## Boxcar rate window and peak height in deep-level transient spectroscopy

A trap in the n-type drift layer of a vertical p-n diode is filled with electrons by a bias pulse that ends at $t=0$. The diode then stands at constant reverse bias, and its capacitance $C(t)$ is sampled at two times $t_1$ and $t_2=r\,t_1$, with $r>1$. The boxcar signal is defined as

$$S=C(t_2)-C(t_1).$$

The problems below find the emission time at which $S$ peaks, the height of the peak, and the trap density that follows from it.

**Conventions.** The elementary charge $q$ is positive, $\ln$ is the natural logarithm, $k$ is Boltzmann's constant, and the emission time $\tau$ is the inverse of the emission rate $e_n$.

**Premises.** The junction is abrupt, and the p side is doped so heavily that its depletion width and potential drop are set to zero. One trap level of uniform density $N_T$ is present. All its states are filled at $t=0$. For $t>0$ they emit electrons to the conduction band at the same rate throughout the depletion layer, without recapture and without exchange of holes.

### Problem 1. From trap occupation to capacitance

Let $qN$ be the positive charge density of the depletion layer when all traps are empty. The total band bending is $q\psi$, the permittivity is $\varepsilon$ and the junction area is $a$. Find $C(t)$ to first order in $N_T/N$.

**Solution.** The density $n_T$ of filled traps obeys

$$\frac{dn_T}{dt}=-\frac{n_T}{\tau},\qquad n_T(0)=N_T,\qquad\text{so}\qquad n_T(t)=N_T\,e^{-t/\tau}.$$

Each trapped electron lowers the positive charge by $q$, whether the trap is donor-like or acceptor-like. The charge density is therefore $q(N-n_T)$. Let the depletion layer extend from $x=0$ to $x=w$, with zero field at $x=w$. Gauss's law gives the field magnitude $q(N-n_T)(w-x)/\varepsilon$, and its integral is the potential drop:

$$\psi=\frac{q(N-n_T)\,w^2}{2\varepsilon}.$$

The capacitance is measured with a small alternating voltage so fast that the trap occupation stays fixed during a cycle. The voltage then moves charge at the edge $x=w$. A charge $\delta Q$ added there changes $\psi$ by $w\,\delta Q/(\varepsilon a)$, so $C=\varepsilon a/w$. Eliminating $w$ gives

$$C(t)=C_\infty\sqrt{1-\frac{n_T(t)}{N}},\qquad C_\infty=a\sqrt{\frac{q\varepsilon N}{2\psi}}.$$

The expansion $\sqrt{1-x}=1-x/2+O(x^2)$ yields the exponential transient

$$C(t)=C_\infty-A\,e^{-t/\tau},\qquad A=\frac{C_\infty N_T}{2N}.$$

The capacitance rises toward $C_\infty$ as the traps empty.

### Problem 2. The sampled difference

Write $S$ as a function of one dimensionless variable. Show that $S$ is positive and that it vanishes for very fast and for very slow emission.

**Solution.** The constant $C_\infty$ cancels in the difference:

$$S=A\left(e^{-t_1/\tau}-e^{-t_2/\tau}\right).$$

With $u=t_1/\tau$ this becomes

$$S=A\,F(u),\qquad F(u)=e^{-u}-e^{-ru}.$$

Since $r>1$ and $u>0$, the first exponential exceeds the second, and $S>0$.

For fast emission, $\tau\to0$ and $u\to\infty$. Both exponentials vanish, because the transient has ended before the first sample. For slow emission, $\tau\to\infty$ and $u\to0$. Both exponentials tend to 1, because the capacitance has not yet changed at the second sample. In both limits $S\to0$, so $S$ has a maximum at some finite $\tau$ between them.

### Problem 3. The rate window

Find the emission time $\tau_p$ at which $S$ is largest for fixed $A$, $t_1$ and $t_2$. Show that there is one maximum and that $t_1<\tau_p<t_2$.

**Solution.** The derivative of $F$ can be factored:

$$F'(u)=-e^{-u}+r\,e^{-ru}=e^{-ru}\left[r-e^{(r-1)u}\right].$$

The prefactor is positive, and the bracket falls steadily as $u$ grows. It changes sign once, from positive to negative, at

$$u_p=\frac{\ln r}{r-1}.$$

Thus $F$ rises up to $u_p$ and falls beyond it, which makes $u_p$ the single maximum. Since $\tau=t_1/u$ and $(r-1)t_1=t_2-t_1$,

$$\boxed{\tau_p=\frac{t_2-t_1}{\ln(t_2/t_1)}}$$

The inverse, $1/\tau_p$, is the rate selected by the two sampling times.

For the bounds, use $1-1/r<\ln r<r-1$, which holds for $r>1$. The right-hand inequality gives $\tau_p/t_1=(r-1)/\ln r>1$. The left-hand one gives $\tau_p/t_2=(1-1/r)/\ln r<1$. The selected emission time therefore lies between the two sampling times.

### Problem 4. The peak height

Find the peak signal $S_p$. Show that the fraction $S_p/A$ depends on $r$ alone and grows with $r$. Express the trap density through $S_p$.

**Solution.** At the maximum the two exponentials are powers of $r$:

$$e^{-u_p}=r^{-1/(r-1)},\qquad e^{-ru_p}=r^{-r/(r-1)}.$$

Because $-\frac{1}{r-1}=1-\frac{r}{r-1}$, the first is $r$ times the second. Their difference gives

$$\boxed{S_p=A\,h(r),\qquad h(r)=(r-1)\,r^{-r/(r-1)}}$$

The fraction $h$ contains $t_1$ and $t_2$ through their ratio alone. Multiplying both times by a common factor multiplies $\tau_p$ by that factor and leaves $h$ unchanged.

To see how $h$ varies with $r$, differentiate $h(r)=F(u_p(r);r)$. The part that comes from the shift of $u_p$ vanishes, since $F'(u_p)=0$. The explicit dependence on $r$ remains:

$$\frac{dh}{dr}=u_p\,e^{-ru_p}=\frac{\ln r}{r-1}\,r^{-r/(r-1)}>0.$$

The limits follow from the equivalent form

$$h(r)=\left(1-\frac1r\right)\exp\!\left(-\frac{\ln r}{r-1}\right).$$

For $r\to1$ the exponent tends to $-1$ and the prefactor to 0, so $h\to0$. For $r\to\infty$ the exponent tends to 0 and the prefactor to 1, so $h\to1$. At any finite $r$ the peak is thus smaller than the transient amplitude.

The sampling ratios $r=2$, 5 and 10 are compared through the signal fraction $S/A$, plotted against the emission time in units of $t_1$. From the smallest ratio to the largest, the peak rises from 0.25 to 0.70 of the transient amplitude and moves to larger $\tau/t_1$.

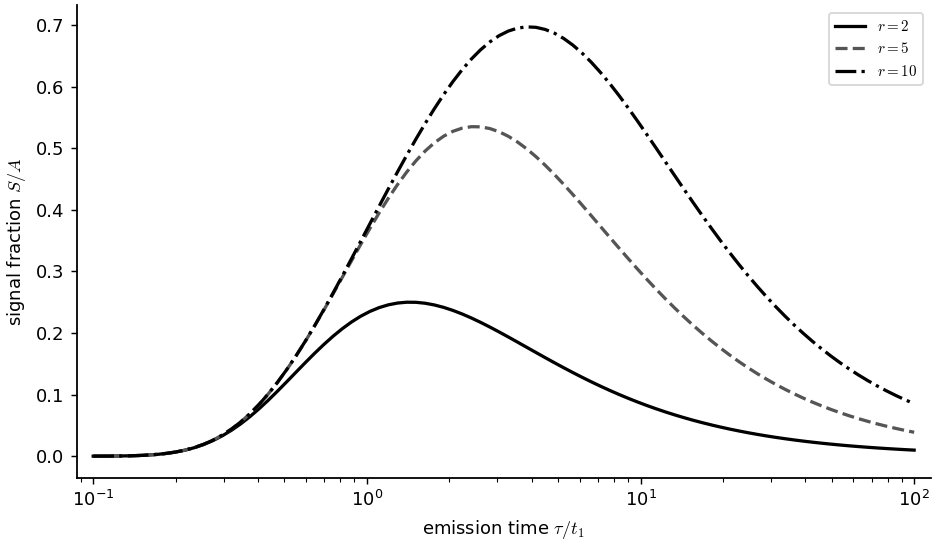

The amplitude is recovered as $A=S_p/h(r)$. With the result of Problem 1,

$$N_T=\frac{2N}{C_\infty}\,\frac{S_p}{h(r)}.$$

Setting $A$ equal to $S_p$ would underestimate the trap density by the factor $h(r)$.

### Problem 5. The shape of the peak near its top

Let the emission time differ slightly from $\tau_p$, with $\delta=\ln(\tau/\tau_p)$. Find the relative loss of signal to second order in $\delta$.

**Solution.** Since $u=t_1/\tau$, a derivative with respect to $\ln\tau$ equals $-u\,d/du$. Applying it once gives

$$\frac{dF}{d\ln\tau}=u\,e^{-u}-ru\,e^{-ru}.$$

Applying it again gives

$$\frac{d^2F}{d(\ln\tau)^2}=-u(1-u)e^{-u}+ru(1-ru)e^{-ru}.$$

At the peak $u_pe^{-u_p}=ru_pe^{-ru_p}$, so the two terms combine to

$$\left.\frac{d^2F}{d(\ln\tau)^2}\right|_p=-(r-1)\,u_p^2\,e^{-u_p}.$$

The peak height can be written as $h=e^{-u_p}(r-1)/r$. Dividing by it and inserting $u_p$ gives

$$\frac1h\left.\frac{d^2F}{d(\ln\tau)^2}\right|_p=-\kappa,\qquad \kappa=\frac{r(\ln r)^2}{(r-1)^2}.$$

The first derivative vanishes at the peak, so Taylor's theorem yields

$$1-\frac{S}{S_p}=\frac{\kappa}{2}\,\delta^2+O(\delta^3).$$

### Problem 6. The peak in a temperature scan

The emission time is varied by heating the diode. The electrons obey nondegenerate statistics in a single isotropic parabolic band of mass $m^*$. The trap lies at a depth $E$ below the band edge, has capture cross section $\sigma$, and has degeneracy factor 1. The quantities $E$, $\sigma$, $m^*$ and $A$ do not depend on temperature, and emission does not depend on the field. Find the peak temperature $T_p$ and the rate at which $\ln\tau$ changes with $T$.

**Solution.** In equilibrium, capture and emission balance. With trap occupation $f$, electron density $n$ and root-mean-square thermal speed $v$,

$$\sigma v n(1-f)=e_n f.$$

Let $E_C$, $E_t$ and $E_F$ be the band edge, the trap level and the Fermi level. Then

$$n=N_C\,e^{-(E_C-E_F)/kT},\qquad \frac{1-f}{f}=e^{(E_t-E_F)/kT}.$$

The Fermi level cancels, and $E=E_C-E_t$ leaves

$$e_n=\sigma vN_C\,e^{-E/kT}.$$

The speed and the effective density of states are

$$v=\sqrt{\frac{3kT}{m^*}},\qquad N_C=2\left(\frac{m^*kT}{2\pi\hbar^2}\right)^{3/2}.$$

Their product is proportional to $T^2$:

$$e_n=\sigma B\,T^2e^{-E/kT},\qquad B=\frac{2\sqrt3\,m^*k^2}{(2\pi)^{3/2}\hbar^3}.$$

This rate is used in the depletion layer as well, by the premise of field-independent emission. It rises steadily with $T$ from zero without bound, so the scan passes $\tau=\tau_p$ once. As $A$ is constant, the signal peaks at that temperature, where

$$\sigma B\,\tau_p\,T_p^2\,e^{-E/kT_p}=1.$$

Take the square root and set $y=E/(2kT_p)$. The condition becomes

$$y\,e^{y}=\frac{E\sqrt{\sigma B\tau_p}}{2k}.$$

The solution is the principal branch $W$ of the Lambert function, defined by $W(z)e^{W(z)}=z$:

$$T_p=\frac{E}{2k\,W\!\left(\dfrac{E\sqrt{\sigma B\tau_p}}{2k}\right)}.$$

Differentiating $\ln\tau=-\ln(\sigma B)-2\ln T+E/kT$ gives

$$\frac{d\ln\tau}{dT}=-\frac1T\left(2+\frac{E}{kT}\right).$$

Combined with Problem 5, a small temperature error $\Delta T$ lowers the signal by the fraction

$$1-\frac{S}{S_p}\approx\frac{\kappa}{2}\left[\left(2+\frac{E}{kT_p}\right)\frac{\Delta T}{T_p}\right]^2.$$

### Problem 7. A vertical GaN p-n diode

A vertical GaN p-n diode with its current along the $c$ axis is sampled at $t_1=$ 0.1 s and $t_2=$ 0.5 s. Its junction area is 1 mm², the density $N$ is 10¹⁶ cm⁻³, and the total potential drop $\psi$ is 10 V. The peak of the scan reads $S_p=$ 0.2 pF.

The static dielectric constant along $c$ is 10.4 (compiled value, Ioffe Institute, 300 K), and it is held constant during the scan. The trap is a model level with assumed depth $E=$ 0.6 eV and assumed cross section $\sigma=$ 10⁻¹⁵ cm². The band mass is assumed to be 0.2 free-electron masses.

1. Find the selected emission time and the peak fraction $h$.
2. Find the transient amplitude and the trap density.
3. Find the peak temperature of the model level, and the signal loss if the scan misses it by 1 K.

**Solution.**

**1. Rate window and height.** The ratio of the sampling times is $r=5$. The result of Problem 3 gives

$$\tau_p=\frac{t_2-t_1}{\ln 5},$$

which is 0.249 s. The corresponding emission rate is 4.02 s⁻¹. The peak fraction is

$$h(5)=4\cdot5^{-5/4},$$

or 0.535. At the peak, the transient has decayed to the fraction 0.669 of its initial amplitude at the first sample and to 0.134 at the second. The difference of these two fractions is $h$.

**2. Amplitude and trap density.** The formula for $C_\infty$ in Problem 1 gives 85.9 pF. Dividing the reading by $h$ gives the full amplitude $A$, which is 0.374 pF. The trap density is then

$$N_T=\frac{2NA}{C_\infty},$$

which is 8.71 × 10¹³ cm⁻³, a ratio $N_T/N$ of 0.00871.

The linear expansion can be tested by putting this density back into the square root of Problem 1 at $\tau=\tau_p$. The difference of the two capacitances is then 0.2004 pF, against the reading of 0.2 pF.

**3. Peak temperature.** The Lambert-function formula places the peak of the model level at 297.7 K. This differs by 2.28 K from the temperature of the compiled dielectric constant.

For $r=5$ the curvature coefficient $\kappa$ is 0.809. At $T_p$, $\ln\tau$ falls by 0.0853 per kelvin. For an error of 1 K above $T_p$, the second-order formula gives a signal loss of 0.294 %. Direct evaluation of $F$ at the shifted temperature gives 0.297 %.

The rate window and the fraction $h$ follow from the sampling times alone. The trap density also uses the diode data and the peak reading, while the peak temperature rests on the assumed trap and band parameters.